# Distributed gate admittance of a resistive channel

## Premises and conventions

An n-channel thin-film transistor has channel length $L$, width $W$ and gate-insulator capacitance per area $C_i$. The coordinate $x$ runs along the channel from $-L/2$ (source) to $L/2$ (drain). The derivation uses these premises.

1. **Gradual channel.** The field in the insulator is vertical. Above threshold, the mobile electron charge per area has the magnitude
$$Q(x,t)=C_i\,u(x,t),\qquad u=v_G(t)-V_T-\varphi(x,t)>0,$$
where $v_G$ is the gate potential, $\varphi$ the channel potential and $V_T$ a constant threshold voltage.
2. **Drift transport.** The mobility $\mu$ is constant and diffusion current is omitted.
3. **No other charge exchange.** The insulator does not conduct. Trapped charge stays constant in time.
4. **Ideal terminals.** The gate is an equipotential. Source and drain are joined and held at zero potential, and their contacts have no resistance. Overlap capacitance is excluded, so the result is the intrinsic admittance.

The gate potential is
$$v_G(t)=V_G+\mathrm{Re}\left(v_g e^{j\omega t}\right),\qquad \omega>0,$$
and the dc overdrive is $U=V_G-V_T>0$. Currents count as positive when they flow into the device. The admittance is $Y=i_g/v_g$, split into a parallel conductance and capacitance:
$$Y=G_p+j\omega C_p .$$

## Step 1: charge balance in the channel

Let $K$ be the conventional current per width in the $+x$ direction. Drift gives
$$K=-\mu Q\,\frac{\partial\varphi}{\partial x}=\mu C_i\,u\,\frac{\partial u}{\partial x},$$
because $v_G$ does not depend on $x$, so $\partial\varphi/\partial x=-\partial u/\partial x$.

The mobile charge per area is $-Q$. Its conservation reads
$$-\frac{\partial Q}{\partial t}+\frac{\partial K}{\partial x}=0 .$$
Insert $Q=C_iu$ and the expression for $K$, then divide by $C_i$:
$$\frac{\partial u}{\partial t}=\mu\frac{\partial}{\partial x}\left(u\frac{\partial u}{\partial x}\right)=\frac{\mu}{2}\frac{\partial^2 u^2}{\partial x^2}.$$

## Step 2: linearisation

At zero drain bias the dc state is $u=U$ along the whole channel. Write
$$u=U+\mathrm{Re}\left(u_1(x)e^{j\omega t}\right).$$
With $\delta=u-U$,
$$u^2=U^2+2U\delta+\delta^2 .$$
Dropping $\delta^2$ against $2U\delta$ leaves a linear equation. For the complex amplitude it is
$$j\omega u_1=D\,u_1'',\qquad D=\mu U .$$
This has the form of a diffusion equation, although the transport is drift: the quantity that spreads is the charge induced by the gate.

At both ends $\varphi=0$, so the boundary conditions are
$$u_1(\pm L/2)=v_g .$$

## Step 3: charge profile

Define
$$k=\sqrt{j\omega/D},\qquad \mathrm{Re}\,k>0,\qquad z=\frac{kL}{2}=\frac L2\sqrt{\frac{j\omega}{\mu(V_G-V_T)}} .$$
The general solution is $u_1=A\cosh kx+B\sinh kx$. The sum and the difference of the two boundary conditions give
$$A\cosh z=v_g,\qquad B\sinh z=0 .$$
To see that neither hyperbolic function vanishes, use $\sqrt j=(1+j)/\sqrt2$ and set
$$\theta=L\sqrt{\frac{\omega}{2D}},\qquad z=\frac{(1+j)\theta}{2}.$$
Then
$$|\cosh z|^2=\frac{\cosh\theta+\cos\theta}{2}>0,\qquad |\sinh z|^2=\frac{\cosh\theta-\cos\theta}{2}>0 .$$
Hence $B=0$ and
$$u_1(x)=v_g\frac{\cosh kx}{\cosh(kL/2)} .$$

The same identity gives the modulus. With $\xi=2x/L$,
$$\left|\frac{u_1}{v_g}\right|^2=\frac{\cosh\theta\xi+\cos\theta\xi}{\cosh\theta+\cos\theta}.$$
The function $\cosh y+\cos y$ is even. For $y>0$ its derivative $\sinh y-\sin y$ is positive, since $\sinh y>y>\sin y$. The modulation is therefore largest at the contacts and smallest at the centre, and $|u_1|\le|v_g|$ everywhere.

This bound also controls the linearisation: the ratio of the dropped term to the retained one obeys
$$\left|\frac{\delta^2}{2U\delta}\right|\le\frac{|v_g|}{2U}.$$
The small-signal condition is $|v_g|\ll 2U$.

## Step 4: gate admittance

The gate charge per area equals $C_iu$ plus a constant. The gate current is the time derivative of the total gate charge:
$$i_g=j\omega WC_i\int_{-L/2}^{L/2}u_1\,dx
=j\omega WC_i v_g\,\frac{2\sinh(kL/2)}{k\cosh(kL/2)} .$$
Since $2/k=L/z$,
$$\boxed{Y=j\omega WLC_i\,\frac{\tanh z}{z}} .$$
The function $\tanh z/z$ is even, so the other choice of square root gives the same $Y$.

**Check by terminal currents.** The linearised channel current per width is $K_1=C_iD\,u_1'$. The source supplies $WK_1(-L/2)$ and the drain supplies $-WK_1(L/2)$. Their sum is
$$i_S+i_D=-2WC_iDk\,v_g\tanh z .$$
With $j\omega=Dk^2$ and $L/z=2/k$, the boxed result gives $i_g=2WC_iDk\,v_g\tanh z$. Thus $i_g+i_S+i_D=0$, as charge conservation requires.

## Step 5: capacitance and conductance

Let $C_0=WLC_i$. Multiply the numerator and denominator of $\tanh z$ by $2\cosh z^*$:
$$\tanh z=\frac{\sinh\theta+j\sin\theta}{\cosh\theta+\cos\theta}.$$
Division by $z=(1+j)\theta/2$ is multiplication by $(1-j)/\theta$. Therefore
$$\frac{C_p}{C_0}=\frac{\sinh\theta+\sin\theta}{\theta(\cosh\theta+\cos\theta)},$$
$$\frac{G_p}{\omega C_0}=\frac{\sinh\theta-\sin\theta}{\theta(\cosh\theta+\cos\theta)} .$$

The natural frequency scale follows from $|z|=1$:
$$\omega_0=\frac{4\mu(V_G-V_T)}{L^2},\qquad \Omega=\frac{\omega}{\omega_0},\qquad z^2=j\Omega,\qquad \theta=\sqrt{2\Omega}.$$

## Step 6: the capacitance falls monotonically

The channel-potential amplitude is $\varphi_1=v_g-u_1$. In the coordinate $\xi$ the equation of step 2 becomes
$$-\frac{d^2\varphi_1}{d\xi^2}+j\Omega\varphi_1=j\Omega v_g,\qquad \varphi_1(\pm1)=0 .$$

Let $a_n=(n+\tfrac12)\pi$ for $n=0,1,2,\ldots$. The functions $\cos a_n\xi$ vanish at $\xi=\pm1$ and form a complete orthonormal set for even functions on $[-1,1]$. The projection of the constant 1 is
$$c_n=\int_{-1}^{1}\cos a_n\xi\,d\xi=\frac{2(-1)^n}{a_n}.$$
Multiply the equation by $\cos a_n\xi$ and integrate by parts twice. The boundary terms vanish because both $\varphi_1$ and $\cos a_n\xi$ are zero at the ends. This gives
$$\int_{-1}^{1}\varphi_1\cos a_n\xi\,d\xi=\frac{j\Omega\,c_n}{a_n^2+j\Omega}\,v_g .$$
Parseval's relation then gives the mean of $\varphi_1$:
$$\frac12\int_{-1}^{1}\varphi_1\,d\xi=v_g\sum_{n=0}^{\infty}\frac{2}{a_n^2}\,\frac{j\Omega}{a_n^2+j\Omega}.$$
Because $Y/(j\omega C_0)$ is the mean of $u_1/v_g=1-\varphi_1/v_g$, its real and imaginary parts yield
$$\frac{C_p}{C_0}=1-\sum_{n=0}^{\infty}\frac{2\Omega^2}{a_n^2(a_n^4+\Omega^2)},$$
$$\frac{G_p}{\omega C_0}=\sum_{n=0}^{\infty}\frac{2\Omega}{a_n^4+\Omega^2}.$$

Each term subtracted in the first sum increases with $\Omega$. Hence $C_p$ decreases strictly with frequency at fixed overdrive. At fixed frequency, $\Omega\propto1/U$, so $C_p$ increases strictly with overdrive even though $C_i$ is constant. Each term in the second sum is positive, so the channel dissipates power.

There is no threshold frequency at which the fall begins. The scale $\omega_0$ marks a definite point on the curve:

- At $\omega=\omega_0$, $C_p/C_0=$ 0.885.
- The value $C_p/C_0=1/2$ is reached at $\omega/\omega_0=$ 3.12.

## Step 7: low- and high-frequency limits

**Low frequency.** The expansion
$$\frac{\tanh z}{z}=1-\frac{z^2}{3}+\frac{2z^4}{15}+\cdots$$
with $z^2=j\Omega$ gives, to leading order in each deviation,
$$\frac{C_p}{C_0}\simeq1-\frac{2\Omega^2}{15},\qquad \frac{G_p}{\omega C_0}\simeq\frac{\Omega}{3}.$$
The capacitance deficit is quadratic in frequency, while the loss ratio is linear. The loss ratio therefore departs from its zero-frequency value at lower order than the capacitance.

The impedance has the expansion
$$\frac1Y=\frac{1}{j\omega C_0}\left(1+\frac{z^2}{3}+\cdots\right)
=\frac{1}{j\omega C_0}+\frac{R_{ch}}{12}+\cdots,$$
where
$$R_{ch}=\frac{L}{W\mu C_iU}$$
is the dc source-to-drain resistance. The second term follows from $R_{ch}C_0=L^2/D$ and $z^2=j\omega L^2/(4D)$. At low frequency the distributed channel thus acts as $C_0$ in series with $R_{ch}/12$.

**High frequency.** For $\theta\to\infty$, divide the numerator and denominator of the formulas in step 5 by $\cosh\theta$. The trigonometric terms vanish and $\tanh\theta\to1$, so
$$\frac{C_p}{C_0}\to\frac1\theta,\qquad \frac{G_p}{\omega C_0}\to\frac1\theta .$$
With the penetration length
$$\ell=\frac L\theta=\sqrt{\frac{2\mu U}{\omega}},$$
the capacitance tends to $C_p=WC_i\ell$. This equals the capacitance of two strips, each of length $\ell/2$, one at each contact. The channel length has dropped out.

How do the capacitance and the loss ratio pass from one limit to the other? The plot shows $C_p/C_0$ and $G_p/(\omega C_0)$ from step 5 against $\omega/\omega_0$, together with the high-frequency limit $1/\theta$; in these scaled variables no device parameter has to be fixed. Well below $\omega_0$ the capacitance is nearly flat while the loss ratio already rises, and above $\omega_0$ the loss ratio passes through a maximum before both curves merge with $1/\theta$.

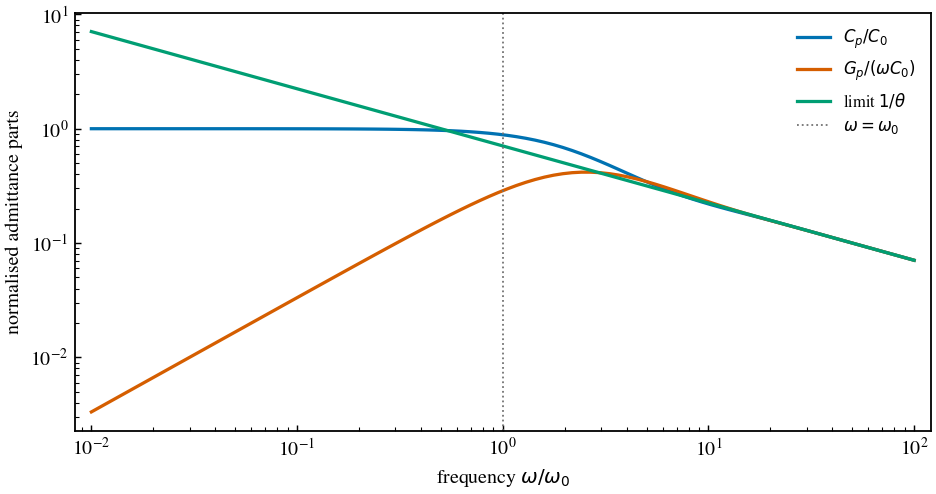

## Numerical illustration: IGZO capacitor-transistor

Consider a model IGZO transistor with $L=$ 100 µm, measured at 100 kHz with source and drain joined. The assumed parameters are:

- mobility $\mu=$ 10 cm²/(V s);
- overdrive $U=$ 1 V;
- width $W=$ 200 µm;
- insulator capacitance $C_i=$ 30 nF/cm²;
- gate signal amplitude $|v_g|=$ 20 mV.

The results belong to this model.

**Linearity.** The bound of step 3 is $|v_g|/(2U)=$ 0.010.

**Frequency scale.** The angular frequency of the measurement is $\omega=$ 6.28 × 10⁵ s⁻¹, and
$$\omega_0=\frac{4\mu U}{L^2}$$
is 4.00 × 10⁵ s⁻¹, which corresponds to $\omega_0/(2\pi)=$ 63.7 kHz. Hence $\Omega=$ 1.57 and $\theta=$ 1.77. The measurement lies above the scale frequency.

**Admittance.** The formulas of step 5 give:

| Quantity | Value |
|---|---|
| $C_0=WLC_i$ | 6 pF |
| $C_p/C_0$ | 0.766 |
| $C_p$ | 4.59 pF |
| $G_p/(\omega C_0)$ | 0.375 |
| $G_p$ | 1.41 × 10⁻⁶ S |

At the channel centre the charge modulation has the magnitude
$$\left|\frac{u_1(0)}{v_g}\right|=\sqrt{\frac{2}{\cosh\theta+\cos\theta}},$$
which is 0.841 of its value at the contacts.

**Consequence for extraction.** If $C_p/(WL)$ were taken as the insulator capacitance, the result would be 23.0 nF/cm² instead of the assumed 30 nF/cm². The difference comes from the channel resistance.

To keep the fractional deficit $1-C_p/C_0$ at or below 0.01 at the same frequency and length, solve the capacitance formula of step 5 for $\theta$ at equality. This gives $\Omega=$ 0.276. The required overdrive follows from the definition of $\Omega$:
$$U\ge\frac{\omega L^2}{4\mu\Omega},$$
which is 5.70 V. By the monotonicity shown in step 6, every larger overdrive also meets the condition.